# Spin locking at the magic angle in CaF₂: what changes the locked magnetisation?

## The question

A nuclear magnetisation $M_0$ is laid along the effective field of the rotating frame, and this field is held at the magic angle to the static field. Part of the magnetisation is then lost through the dipolar couplings. Does the loss grow or shrink, and by what factor, when we make one of these changes?

1. Double the effective field at fixed angle.
2. Turn the crystal so that the static field lies along [111] instead of [100].
3. Tilt the effective field away from the magic angle at fixed magnitude.
4. Go to resonance at fixed radio-frequency (rf) amplitude.
5. Keep the magic-angle field but prepare the spins with a $\pi/2$ pulse.

## Model and conventions

The spins occupy the anion sites of the fluorite structure, which form a simple cubic lattice of spacing $d=a/2$. For CaF₂, $a$ = 5.466 Å (compiled value, Råsander 2015). We assume a spin 1/2 on each anion site, with an assumed gyromagnetic ratio $\gamma/2\pi$ = 40 MHz/T, no moments on the cation sites, and a rigid lattice without spin–lattice relaxation. All results below belong to this model.

The static field $B_0$ lies along $z$. In the frame rotating at the rf frequency $\omega$, in the sense of the Larmor precession, the rf field $B_1$ lies along $x$ and the offset field $b=B_0-\omega/\gamma$ along $z$. The effective field has magnitude $B_e=\sqrt{B_1^2+b^2}$ and defines an axis $Z$ at the angle $\theta$ to $z$, with $\sin\theta=B_1/B_e$. The magic angle $\theta_m$ is the zero of $P_2=(3\cos^2\theta-1)/2$, so that $\sin^2\theta_m=2/3$ and $\theta_m$ = 54.7°.

We take $B_0$ much larger than $B_e$ and the dipolar fields, and keep the part of the dipolar coupling that commutes with $I_z$. With dimensionless spin operators and $\omega_e=\gamma B_e$,

$$H=-\hbar\omega_e I_Z+H_d,\qquad H_d=\sum_{i<j}D_{ij}\,(3I_{iz}I_{jz}-\mathbf I_i\cdot\mathbf I_j),$$

$$D_{ij}=\frac{\mu_0\gamma^2\hbar^2}{4\pi}\,\frac{1-3\cos^2\vartheta_{ij}}{2r_{ij}^3},$$

where $\vartheta_{ij}$ is the angle between the internuclear vector and $z$. The local field $B_L$ of the rotating frame is defined by $\gamma^2\hbar^2B_L^2=\mathrm{Tr}\,H_d^2/\mathrm{Tr}\,I_Z^2$. For spins 1/2 this ratio of traces is $\frac34\sum_jD_{ij}^2$, so

$$B_L=\frac{\mu_0\gamma\hbar}{4\pi d^3}\sqrt{\frac{3S}{16}},\qquad S=\sum_{j\ne i}(1-3\cos^2\vartheta_{ij})^2\left(\frac{d}{r_{ij}}\right)^6. \tag{1}$$

We write $\varepsilon=B_L^2/B_e^2$.

The spins start in equilibrium at temperature $T$, and we work to first order in $\alpha=\gamma\hbar B_0/k_BT\ll1$. A pulse of flip angle $\theta$, short enough that offset and couplings do not act during it, is followed by an rf phase shift of $\pi/2$. This leaves the density matrix $\rho\propto1+\alpha I_Z$. On resonance the pulse is a $\pi/2$ pulse. In changes 1 to 4 the flip angle follows $\theta$. Throughout, $M$ is the magnetisation along $Z$ and the loss is $\ell=1-M/M_0$.

## The locked magnetisation

### Full mixing

Full mixing is the premise that the spins reach a state with a single spin temperature, $\rho\propto1-H/k_BT_s$. The Hamiltonian does not depend on time, so the energy is conserved. Since $\mathrm{Tr}(I_ZH_d)=0$, equating the initial and final energies gives

$$\alpha\hbar\omega_e\,\mathrm{Tr}\,I_Z^2=\frac{\gamma^2\hbar^2(B_e^2+B_L^2)}{k_BT_s}\,\mathrm{Tr}\,I_Z^2 .$$

The final coefficient of $I_Z$ in $\rho$ is $\hbar\omega_e/k_BT_s$, against $\alpha$ at the start. Therefore

$$M_\infty=M_0\frac{B_e^2}{B_e^2+B_L^2}=\frac{M_0}{1+\varepsilon},\qquad T_s=T\,\frac{B_e}{B_0}\,(1+\varepsilon). \tag{2}$$

The Zeeman and dipolar terms share the energy in the ratio of their heat capacities, $B_e^2:B_L^2$.

### Quasi-equilibrium in a strong effective field

We now drop the premise of a single temperature and follow the motion. In the Heisenberg picture, conservation of $H$ reads $\hbar\omega_e[I_Z(t)-I_Z]=H_d(t)-H_d$. Square both sides, take the trace and use $M(t)/M_0=\mathrm{Tr}[I_Z(t)I_Z]/\mathrm{Tr}\,I_Z^2$. For any $\varepsilon$ this gives

$$\frac{M(t)}{M_0}=1-\varepsilon\,[1-G(t)],\qquad G(t)=\frac{\mathrm{Tr}[H_d(t)H_d]}{\mathrm{Tr}\,H_d^2}. \tag{3}$$

To find $G$, substitute $I_z=I_Z\cos\theta-I_X\sin\theta$ for each spin. With $I_\pm=I_X\pm iI_Y$, the coupling splits into parts $V_m$ that change $I_Z$ by $m$:

$$V_0=P_2\sum_{i<j}D_{ij}(3I_{iZ}I_{jZ}-\mathbf I_i\cdot\mathbf I_j),$$

$$V_{\pm1}=-\tfrac32\sin\theta\cos\theta\sum_{i<j}D_{ij}(I_{iZ}I_{j\pm}+I_{i\pm}I_{jZ}),$$

$$V_{\pm2}=\tfrac34\sin^2\theta\sum_{i<j}D_{ij}I_{i\pm}I_{j\pm}.$$

Their shares of $\mathrm{Tr}\,H_d^2$, with $\pm m$ counted together, add up to one:

$$w_0=P_2^2,\qquad w_1=3\sin^2\theta\cos^2\theta,\qquad w_2=\tfrac34\sin^4\theta .$$

Take the limit of small $\varepsilon$ at fixed $\gamma B_Lt$. Equation (3) already carries a factor $\varepsilon$, so $G$ is needed at zeroth order. We can therefore truncate a second time and let the operators evolve under $-\hbar\omega_eI_Z+V_0$, in which the dipolar coupling is scaled by $P_2$. The secular part $V_0$ is then constant, while $V_m$ oscillates at $m\omega_e$:

$$G(t)=w_0+w_1g_1(t)\cos\omega_et+w_2g_2(t)\cos2\omega_et. \tag{4}$$

Here $g_m$ is the autocorrelation function of $V_m$ under $V_0$, normalised to $g_m(0)=1$. It is real, because a rotation by $\pi$ about $Y$ leaves $V_0$ unchanged and exchanges $V_m$ with $V_{-m}$.

The envelopes $g_m$ change slowly compared with the cosines. Averaging over a period $2\pi/\omega_e$ thus leaves $G=w_0$, and the same value remains if the envelopes decay. We call the resulting magnetisation the plateau, or quasi-equilibrium, value $M_p$. Equation (3) gives $M_p/M_0=1-w\varepsilon$ with $w=1-P_2^2$, which to the same first order in $\varepsilon$ is

$$M_p=M_0\frac{B_e^2}{B_e^2+wB_L^2}=\frac{M_0}{1+w\varepsilon}. \tag{5}$$

This has the form of (2), with the non-secular weight $wB_L^2$ in place of $B_L^2$. The secular part commutes with the Zeeman term and takes no share of the energy at this stage.

**On resonance**, $P_2=-1/2$, $w_1=0$ and $w_2=3/4$. The transient oscillates at $2\omega_1=2\gamma B_1$ about

$$M_p=M_0\frac{B_1^2}{B_1^2+\frac34B_L^2}.$$

**At the magic angle**, $V_0=0$ and $w=1$, so the plateau coincides with the full-mixing value to first order in $\varepsilon$. Both envelopes equal one, and the transient is undamped at this order:

$$\ell(t)=\varepsilon\left(1-\tfrac23\cos\omega_et-\tfrac13\cos2\omega_et\right). \tag{6}$$

The vanishing of $P_2$ therefore moves the whole dipolar weight into the parts that take energy from the Zeeman term.

## Predictions by reasoning

To first order the plateau loss is $\ell_p=w\varepsilon$ and the full-mixing loss is $\ell_\infty=\varepsilon$. For each change we ask what happens to $B_e$, $B_L$ and $w$. The reference state has $\theta=\theta_m$ and $B_0$ along [100].

**1. Double the effective field.** Doubling $B_1$ and $b$ together leaves $w$ and $B_L$ unchanged and multiplies the Zeeman heat capacity by four. Both losses should fall to 1/4 of their reference value. Both frequencies in (6) double.

**2. Turn the crystal to [111].** This changes $B_L$ and leaves $B_e$ and $w$ alone. With $B_0$ along [100], the six nearest neighbours contribute 12 to $S$ and the twelve second neighbours contribute 3/4. With $B_0$ along [111], each nearest neighbour has $\cos^2\vartheta=1/3$ and contributes nothing, while the second neighbours contribute 3/2. These two shells predict that both losses fall, by a factor $(3/2)/(12+3/4)=2/17$.

**3. Tilt the field at fixed magnitude.** Equation (2) does not contain $\theta$, so $\ell_\infty$ stays the same. The weight $w=1-P_2^2$ has its maximum at the magic angle, so a tilt in either direction lowers $\ell_p$. The slope of $P_2$ at $\theta_m$ is $-\sqrt2$, and a small tilt $\delta$ gives $w\simeq1-2\delta^2$. Tilting all the way to $\theta=\pi/2$ should multiply $\ell_p$ by 3/4.

**4. Go to resonance at fixed rf amplitude.** Two effects compete. Removing the offset lowers $B_e^2$ from $\frac32B_1^2$ to $B_1^2$, which multiplies $\varepsilon$ by 3/2, while $w$ falls from 1 to 3/4. The weaker field wins: $\ell_p$ should rise by a factor 9/8, and $\ell_\infty$ by the full 3/2.

The rise of $\ell_p$ is not monotonic along the way. With $u=\sin^2\theta$ we have $\varepsilon=uB_L^2/B_1^2$ and $P_2=1-3u/2$, so to first order

$$\ell_p=\frac{B_L^2}{B_1^2}\left(3u^2-\tfrac94u^3\right).$$

This is largest at $u=8/9$, that is at $b=B_1/\sqrt8$, where it is 32/27 times the reference loss.

**5. Use a $\pi/2$ pulse at the magic angle.** The initial state now contains $I_x=I_Z\sin\theta+I_X\cos\theta$ in place of $I_Z$. Since $\mathrm{Tr}(I_XH)=0$, the part transverse to the effective field carries no energy, and the conserved energy is multiplied by $\sin\theta$. Full mixing then gives

$$M_\infty=\frac{M_0\sin\theta}{1+\varepsilon}. \tag{7}$$

The loss should rise. It now contains the geometrical part $1-\sqrt{2/3}$, which remains as $\varepsilon\to0$. Equation (5) was derived for a start along $Z$, so we answer this case for full mixing.

## Calculation

### Lattice sums and reference state

Measure the neighbour positions $(x,y,z)$ and distances $r$ in units of $d$, and define $S_6=\sum r^{-6}$ and $Q=\sum x^4r^{-10}$. Cubic symmetry gives $\sum x^2r^{-8}=S_6/3$ and $\sum x^2y^2r^{-10}=(S_6-3Q)/6$. Expanding the square in (1), for a static field with direction cosines $n_1,n_2,n_3$ on the cube axes, then gives

$$S=\tfrac12(7S_6-27Q)+\tfrac92(5Q-S_6)(n_1^4+n_2^4+n_3^4).$$

Summing over the sites with all three coordinates between −10 and 10 yields $S_6$ = 8.40 and $Q$ = 2.42. Along [100], $S$ = 13.4 and $B_L$ = 0.205 mT. Along [111], $S$ = 2.30 and $B_L$ = 0.0852 mT.

For the reference state take $B_0$ = 1 T, $T$ = 300 K and $B_1$ = 1 mT, so that $\alpha$ = 6.40 × 10⁻⁶. The magic angle requires $b=B_1/\sqrt2$ = 0.707 mT. Then $B_e$ = 1.22 mT, $\omega_e/2\pi$ = 49.0 kHz and $\varepsilon$ = 0.0281. Equation (2) gives $M_\infty/M_0$ = 0.9726 at a spin temperature of 0.378 K. Neither $T$ nor $B_0$ enters $\varepsilon$ or $w$ at fixed offset, so changing them rescales $M_0$ and leaves the fractional losses unchanged.

### Response to the changes

The table uses (5) for the plateau and (2) for full mixing, with (7) in the last row. Each ratio is the loss divided by the reference loss.

| Case | $B_e$ (mT) | $w$ | $\ell_p$ (%) | Ratio | $\ell_\infty$ (%) | Ratio |
|---|---|---|---|---|---|---|
| Reference | 1.22 | 1 | 2.74 | 1 | 2.74 | 1 |
| 1. Field doubled | 2.45 | 1 | 0.699 | 0.255 | 0.699 | 0.255 |
| 2. $B_0$ along [111] | 1.22 | 1 | 0.482 | 0.176 | 0.482 | 0.176 |
| 3. Tilt by +0.1 rad | 1.22 | 0.982 | 2.69 | 0.982 | 2.74 | 1 |
| 3. Tilt by −0.1 rad | 1.22 | 0.979 | 2.68 | 0.979 | 2.74 | 1 |
| 3. Tilt to $\pi/2$ | 1.22 | 3/4 | 2.07 | 0.755 | 2.74 | 1 |
| 4. Resonance, same $B_1$ | 1 | 3/4 | 3.07 | 1.12 | 4.05 | 1.48 |
| 5. $\pi/2$ pulse at $\theta_m$ | 1.22 | – | – | – | 20.6 | 7.52 |

Each change has the predicted sign. The departures from the factors 1/4, 3/4, 9/8 and 3/2 come from the denominators of (2) and (5), which the first-order reasoning left out.

For the turned crystal, the lattice sums give $S_{[111]}/S_{[100]}$ = 0.172, above the two-shell estimate of 0.118. The more distant shells add 0.80 to the small sum along [111] and 0.61 to the large sum along [100], which raises the ratio.

For the small tilts, the estimate $1-2\delta^2$ = 0.980 lies between the two calculated values of $w$. A tilt also separates the plateau from the full-mixing value, by $M_p-M_\infty=\varepsilon P_2^2M_0$ to first order.

The plateau loss from (5) is compared with the full-mixing loss from (2) in the figure, as $\theta$ varies with $B_0$ along [100] and either $B_e$ = 1.22 mT (change 3) or $B_1$ = 1 mT (change 4) held fixed. All four losses meet at the magic angle, where the plateau loss at fixed $B_e$ has its maximum. At fixed $B_1$ the full-mixing loss rises all the way to resonance, whereas the plateau loss peaks at $\theta$ = 70.5° and then falls to 3.07 %.

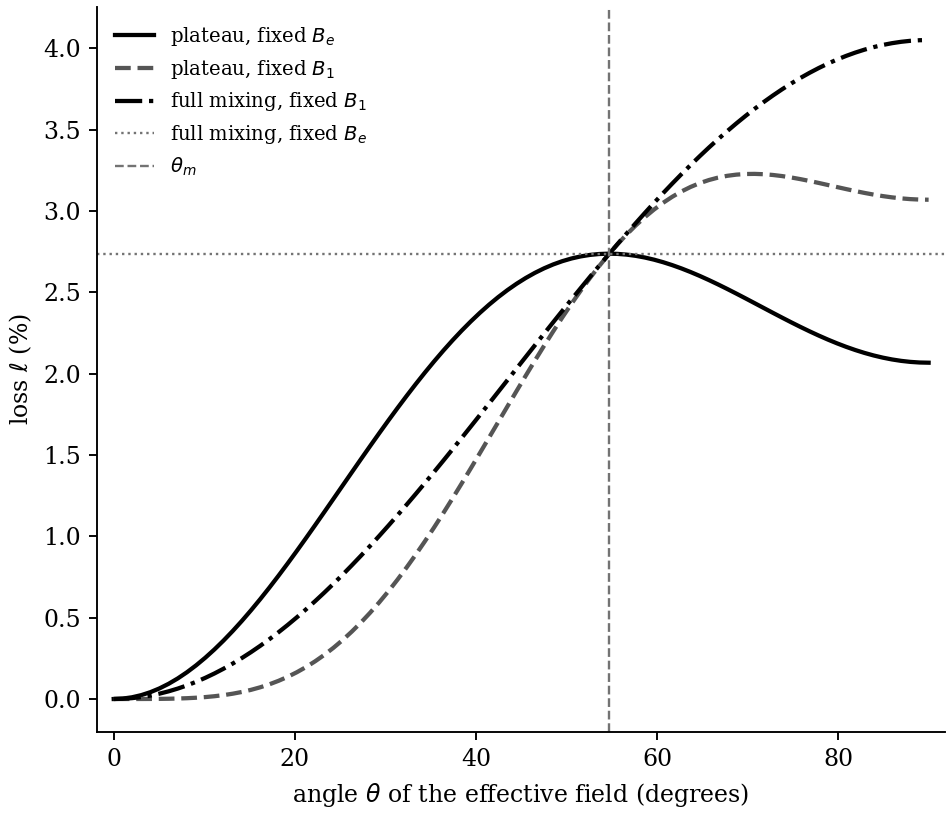

The $\pi/2$ pulse produces the largest loss in the table. Of its 20.6 %, the projection onto the effective field accounts for 18.4 percentage points. Raising $B_e$ at fixed angle leaves this part unchanged, while setting the flip angle to $\theta_m$ removes it.